# Thickness at which a crystal front overtakes a growing amorphous film

## Statement

An amorphous film grows on a substrate at rate $R$ from time $t=0$. A planar crystal front leaves the substrate after a delay $t_0$ and advances through the film at speed $v$. For $v>R$ the front reaches the surface when the film has the thickness

$$h_*=\frac{R\,v\,t_0}{v-R}=G\,R\,t_0,\qquad G=\frac{1}{1-\rho},\qquad \rho=\frac{R}{v}. \tag{1}$$

For $v\le R$ it does not reach the surface while growth continues. The product $Rt_0$, the thickness deposited before the front moves, is called the head start. The factor $G>1$ is called the gain.

Small changes of the three parameters shift the overtaking thickness by

$$d\ln h_*=d\ln t_0+G\,d\ln R-(G-1)\,d\ln v. \tag{2}$$

A longer delay or faster growth therefore raises $h_*$, and a faster front lowers it. For finite changes, let primes mark a second run with $R'=aR$, $v'=bv$ and $t_0'=ct_0$, where $a$, $b$ and $c$ are positive. Then

$$\frac{h_*'}{h_*}=\frac{c\,a\,b\,(1-\rho)}{b-a\rho}\qquad\text{for } b>a\rho, \tag{3}$$

and for $b\le a\rho$ the second run has no overtaking. Applying (2) to a finite change with $G$ held at its initial value gives the *tangent estimate*, which is a lower bound wherever (3) applies:

$$\frac{h_*'}{h_*}\ge c\,a^{G}\,b^{\,1-G}. \tag{4}$$

These results rest on three premises.

1. The film is laterally uniform. Heights are measured from the substrate and times from the start of deposition.
2. The quantities $R$, $v$ and $t_0$ are positive and constant within a run, unless a step is specified. In particular, neither boundary affects the speed of the other before they meet.
3. Crystallisation leaves the thickness unchanged, and no crystal forms ahead of the front.

## Question and answer

The model system is a silicon film grown by low-pressure chemical vapour deposition from silane, at temperature $T$ and silane partial pressure $p$. The reference run is at 580 °C and has the assumed values $R=$ 0.06 nm/s, $v=$ 0.1 nm/s and $t_0=$ 1000 s. They give $\rho=$ 0.600, $G=$ 2.50 and a head start of 60 nm. The front reaches the surface after 2500 s, at $h_*=$ 150 nm.

The growth rate is taken to follow a power law in pressure, while $v$ and $t_0$ are taken to be independent of pressure. The rates $R$, $v$ and $1/t_0$ are each taken to follow an Arrhenius law. With $T$ the absolute temperature, $\beta=1/(k_BT)$ and $\Delta\beta=\beta'-\beta$, this means

$$a=\left(\frac{p'}{p}\right)^{n}e^{-E_R\Delta\beta},\qquad b=e^{-E_v\Delta\beta},\qquad c=e^{E_t\Delta\beta}. \tag{5}$$

Heating corresponds to $\Delta\beta<0$. The assumed reaction order is $n=$ 0.5, and the assumed activation energies are $E_R=$ 1.5 eV, $E_v=$ 2.7 eV and $E_t=$ 3.5 eV. All numerical results below belong to this model.

**Question.** In which direction, and by how much, does $h_*$ move when the delay, the front speed, the silane pressure or the temperature is changed?

**Answer.** Each row of the table is a separate run, to be compared with the reference thickness of 150 nm.

| Change | Effect on $h_*$ | Tangent estimate (4), nm | Result (3), nm |
|---|---|---|---|
| Delay doubled | rises | 300 | 300 |
| Front speed doubled | falls | 53 | 86 |
| Front speed multiplied by 4/5 | rises | 210 | 240 |
| Front speed halved | no overtaking | not applicable | none |
| Pressure halved | falls | 63 | 74 |
| Pressure doubled | rises | 357 | 560 |
| 10 K hotter, fixed $p$ | falls | 82 | 87 |
| 10 K colder, fixed $p$ | rises | 277 | 305 |
| 10 K hotter, fixed $R$ | falls | 46 | 57 |
| 10 K colder, fixed $R$ | rises | 507 | 1456 |

## Proof of the general results

The surface passes the height $z$ at time $z/R$. The front passes the same height at time $t_0+z/v$. The difference is the lag

$$L(z)=t_0-z\left(\frac1R-\frac1v\right), \tag{6}$$

which is the time that the layer at height $z$ spends in the amorphous state. The lag starts at $L(0)=t_0>0$, and the front meets the surface at the first height where it vanishes.

For $v\le R$ the bracket in (6) is zero or negative. Then $L(z)\ge t_0$ at every height, and no meeting occurs during growth. For $v>R$ the bracket is positive, and the lag falls linearly to zero at

$$h_*=\frac{t_0}{1/R-1/v}=\frac{R\,v\,t_0}{v-R}.$$

This proves (1). The meeting time is $h_*/R=Gt_0$. Replacing $R$, $v$ and $t_0$ by $aR$, $bv$ and $ct_0$ gives $h_*'=c\,a\,b\,Rt_0/(b-a\rho)$, and division by $h_*=Rt_0/(1-\rho)$ gives (3).

To obtain the differential response, put $u=\ln\rho<0$ and write (1) as

$$\ln h_*=\ln t_0+\ln R+\varphi(u),\qquad \varphi(u)=-\ln\left(1-e^{u}\right).$$

The first two derivatives of $\varphi$ are

$$\varphi'(u)=\frac{\rho}{1-\rho}=G-1,\qquad \varphi''(u)=\frac{\rho}{(1-\rho)^2}=G(G-1). \tag{7}$$

Since $du=d\ln R-d\ln v$, the first of these gives (2). The second is positive, so $\varphi$ is convex and lies on or above each of its tangents:

$$\varphi(u+\delta)\ge\varphi(u)+(G-1)\,\delta.$$

Setting $\delta=\ln(a/b)$ and exponentiating gives $h_*'/h_*\ge c\,a\,(a/b)^{G-1}$, which is (4). Equality holds when $a=b$. For $a\ne b$ the tangent estimate understates a rise of $h_*$ and overstates a fall.

## Change of the delay

**Prediction.** A longer delay gives the surface a proportionally larger head start. The speed $v-R$ at which the gap closes is unchanged, so the chase also lasts proportionally longer. The overtaking thickness should be proportional to $t_0$.

**Calculation.** With $a=b=1$, equation (3) gives $h_*'/h_*=c$. Doubling the delay raises the thickness to 300 nm, and the tangent estimate coincides with this value. The condition $b>a\rho$ does not contain $c$. A finite change of the delay therefore moves the meeting point but can neither create nor remove it.

## Change of the front speed

**Prediction.** A faster front closes the gap sooner, so $h_*$ should fall. It cannot fall below the head start, which is deposited before the front moves. A slower front should raise $h_*$ without bound as the closing speed tends to zero. For small changes, (2) predicts a fall of 1.50 % for each per cent of added speed.

**Calculation.** With $a=c=1$,

$$\frac{h_*'}{h_*}=\frac{b\,(1-\rho)}{b-\rho}.$$

Doubling $v$ gives 86 nm, a fall of 43 %. As $b\to\infty$ the ratio tends to $1-\rho$, so $h_*'$ tends to the head start of 60 nm. The tangent estimate for the doubled speed, 53 nm, lies below this floor.

Reducing $v$ by one fifth gives 240 nm, a rise of 60 %. This reduction moves $h_*$ farther than the doubling does. The thickness diverges as $b$ falls to $\rho=$ 0.600. Halving the speed passes that limit, and the amorphous layer between front and surface then thickens throughout the run.

## Change of the silane pressure

**Prediction.** By (5), a higher pressure raises $R$ and leaves $v$ and $t_0$ unchanged. Faster growth enlarges the head start and also reduces the closing speed. Both effects raise $h_*$. In (2) the head start contributes 1 to the coefficient of $d\ln R$ and the gain contributes $G-1$, so that

$$\left(\frac{\partial\ln h_*}{\partial\ln p}\right)_T=nG.$$

In the reference run each per cent of added pressure should raise the growth rate by 0.5 % and the overtaking thickness by 1.25 %.

**Calculation.** With $b=c=1$ and $a=(p'/p)^n$,

$$\frac{h_*'}{h_*}=\frac{a\,(1-\rho)}{1-a\rho}.$$

Halving the pressure gives $a=$ 0.707 and a thickness of 74 nm. Doubling it gives $a=$ 1.41 and 560 nm. The latter exceeds the tangent estimate of 357 nm because the gain rises along the way, from 2.50 to 6.60.

Overtaking is lost when $a\rho$ reaches 1, at the critical pressure

$$\frac{p_c}{p}=\rho^{-1/n}. \tag{8}$$

For the model this is 2.78 times the reference pressure. At or above it the surface stays amorphous for as long as deposition continues.

## Change of the temperature at fixed pressure

**Prediction.** Heating speeds up growth, which raises $h_*$. It also speeds up the front and shortens the delay, which both lower $h_*$. If the three activation energies were equal, then $a=b=1/c$ and (3) would give no change, since the same sequence of events would run on a faster clock. The sign must therefore come from differences of activation energies.

By (5), the head start changes by the factor $e^{(E_t-E_R)\Delta\beta}$ and the ratio $\rho$ by the factor $e^{(E_v-E_R)\Delta\beta}$. In the model both $E_t$ and $E_v$ exceed $E_R$. Heating thus reduces the head start and the gain together, and $h_*$ should fall.

**Calculation.** Inserting (5) into (2) defines an apparent activation energy,

$$E_h\equiv\left(\frac{\partial\ln h_*}{\partial\beta}\right)_p=(E_t-E_R)+(G-1)(E_v-E_R). \tag{9}$$

Because $d\beta/dT=-1/(k_BT^2)$,

$$\left(\frac{\partial\ln h_*}{\partial T}\right)_p=-\frac{E_h}{k_BT^2}.$$

In the reference run the head start contributes 2.0 eV and the gain 1.8 eV. Their sum, $E_h=$ 3.8 eV, is larger than each of the three assumed activation energies. The thickness falls by 6.06 % per kelvin. To first order, a pressure rise of one per cent is offset by heating through 0.206 K.

Heating by 10 K gives $a=$ 1.27, $b=$ 1.53 and $c=$ 0.576, so that (3) yields 87 nm. Cooling by the same amount gives $a=$ 0.785, $b=$ 0.647 and $c=$ 1.76, and the thickness rises to 305 nm.

On further cooling the front slows more than the growth does. The two speeds become equal when $\rho\,e^{(E_v-E_R)\Delta\beta}=1$, at the critical temperature $T_c$ given by

$$\frac{1}{T_c}=\frac1T+\frac{k_B\ln(1/\rho)}{E_v-E_R}. \tag{10}$$

For the model this is 554 °C, which is 25.9 K below the reference. At or below $T_c$ there is no overtaking. Neither the delay nor its activation energy enters (10).

## Change of the temperature at fixed growth rate

**Prediction.** Let the pressure be adjusted with the temperature so that $R$ keeps its reference value. This removes the one contribution that raised $h_*$ on heating. The response should keep its sign and become stronger, and less cooling should suffice to lose overtaking.

**Calculation.** The condition $a=1$ in (5) requires $p'/p=e^{E_R\Delta\beta/n}$. The pressure must be multiplied by 0.623 for heating by 10 K and by 1.62 for the same cooling. With $d\ln R=0$, equation (2) gives

$$\left(\frac{\partial\ln h_*}{\partial\beta}\right)_R=E_t+(G-1)E_v=E_h+GE_R. \tag{11}$$

This amounts to 7.55 eV, or a fall of 12.0 % per kelvin, about twice the response at fixed pressure. The finite changes give 57 nm on heating and 1456 nm on cooling.

The critical temperature now follows from $\rho\,e^{E_v\Delta\beta}=1$, which is (10) with $E_v$ in place of $E_v-E_R$. It lies 11.7 K below the reference. The colder run is still above this limit but has a gain of 13.8, and its overtaking thickness is more than twice the tangent estimate.

## Change of the activation energy of the delay

**Prediction.** Let the delay keep its reference value but have the smaller assumed activation energy $E_t=$ 0.5 eV, so that $E_t<E_R<E_v$. At fixed pressure the head start now grows on heating, while the gain still falls. Just above $T_c$ the factor $G-1$ in (9) is arbitrarily large, and heating lowers $h_*$. Where $\rho$ has become small enough, the head start controls the sign, and heating raises $h_*$. A minimum should lie between these ranges.

**Calculation.** Evaluate (9) with the gain at the temperature in question. It vanishes when $G-1=(E_R-E_t)/(E_v-E_R)$, that is, at the speed ratio and temperature

$$\rho_m=\frac{E_R-E_t}{E_v-E_t},\qquad \frac{1}{T_m}=\frac1T+\frac{k_B\ln(\rho_m/\rho)}{E_v-E_R}. \tag{12}$$

By (7), $dE_h/d\beta=G(G-1)(E_v-E_R)^2$, which is positive, so the stationary point is a minimum.

For this variant $E_h=$ 0.80 eV at the reference temperature, and slight heating still lowers $h_*$. The minimum lies at $\rho_m=$ 0.455 and 595 °C, where the thickness is 139 nm. Heating by 40 K from the reference gives 155 nm, which is above the reference thickness. Thus the inequality $E_v>E_R$ fixes the side of $T_c$ on which overtaking occurs, but it does not by itself fix the sign of the temperature response.

The plot below shows $h_*$ and the head start $Rt_0$ against temperature at the reference pressure, for the original $E_t=$ 3.5 eV and for the smaller $E_t=$ 0.5 eV. On cooling towards $T_c$ at 554 °C, just beyond the left edge, the gain diverges and $h_*$ rises steeply in both cases. On heating each thickness approaches its own head start, so that $h_*$ keeps falling for the original $E_t$ but passes through a shallow minimum at 595 °C for the smaller one.

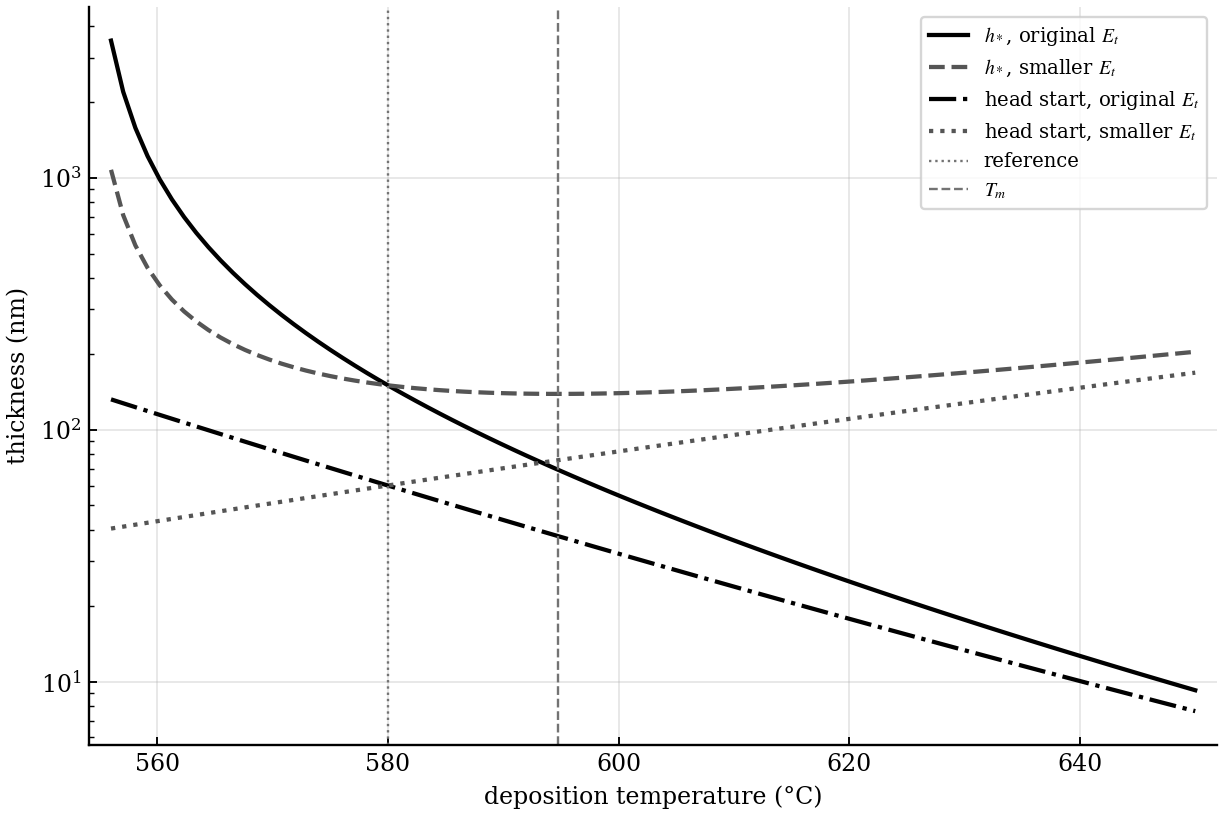

## A pressure step during the run

**Prediction.** Let the run begin under reference conditions, and let the growth rate jump from $R$ to $R'$ when the film has thickness $h_1<h_*$. For $h_1>0$ the lag $L(h_1)$ at that height is smaller than $t_0$, and the new rate acts on this remaining lag. The shift should have the same sign as for a whole run at $R'$ and should be smaller the later the step comes.

**Calculation.** By (6) and (1), the lag at the step is $L(h_1)=t_0(1-h_1/h_*)$. Above the step,

$$L(z)=L(h_1)-(z-h_1)\left(\frac1{R'}-\frac1v\right).$$

For $R'<v$ this vanishes at

$$h_{\mathrm{step}}=h_1+\left(1-\frac{h_1}{h_*}\right)h_*', \tag{13}$$

where $h_*'$ is the overtaking thickness for a whole run at $R'$. Subtracting $h_*$ gives

$$h_{\mathrm{step}}-h_*=\left(1-\frac{h_1}{h_*}\right)(h_*'-h_*).$$

The shift is that of the whole run multiplied by the fraction of the lag still outstanding. Doubling the pressure at $h_1=$ 100 nm leaves a fraction of 0.333 and gives $h_{\mathrm{step}}=$ 287 nm, against 560 nm for doubling it from the start. For $R'\ge v$ the lag stays at or above $L(h_1)>0$, so a step at any $h_1<h_*$ prevents overtaking during growth.

## Growth stopped at a given thickness

**Prediction.** Let deposition stop at thickness $H$, with the temperature held and with $v$ and $t_0$ unaffected by the stop. The film ends with an amorphous cap if $h_*>H$ or if there is no overtaking. A cap should therefore appear before the critical pressure or temperature is reached. Once the surface is at rest, the front should reach it in a finite time at any positive $v$.

**Calculation.** Growth ends at time $H/R$, and the front reaches the height $H$ at time $t_0+H/v$. When $L(H)$ is positive, it is the holding time needed to complete crystallisation. If also $H\ge Rt_0$, the front has started by the end of growth, and the cap at that moment has the thickness

$$d=H-v\left(\frac HR-t_0\right)=v\,L(H). \tag{14}$$

The front reaches the surface by the end of growth when $L(H)\le0$, which is the condition

$$R\le R_H=\left(\frac1v+\frac{t_0}{H}\right)^{-1}. \tag{15}$$

The threshold $R_H$ is smaller than $v$ and tends to $v$ as $H\to\infty$.

Take $H=$ 200 nm and the original activation energies. The reference run is overtaken before it ends. Equation (15) gives $R_H=$ 0.0667 nm/s, which is reached at 1.23 times the reference pressure, well short of the factor 2.78 from (8). At fixed pressure, solving $h_*'=H$ with (3) and (5) shows that a cap appears after cooling by 4.5 K, against the 25.9 K needed to reach $T_c$.

At doubled pressure the film ends with a cap of 64 nm, which a hold of 643 s removes. At the critical pressure, where $h_*$ diverges, (6) and (14) give the finite values $L(H)=t_0$ and $d=vt_0$: the cap is 100 nm thick, and the required hold equals the delay of 1000 s.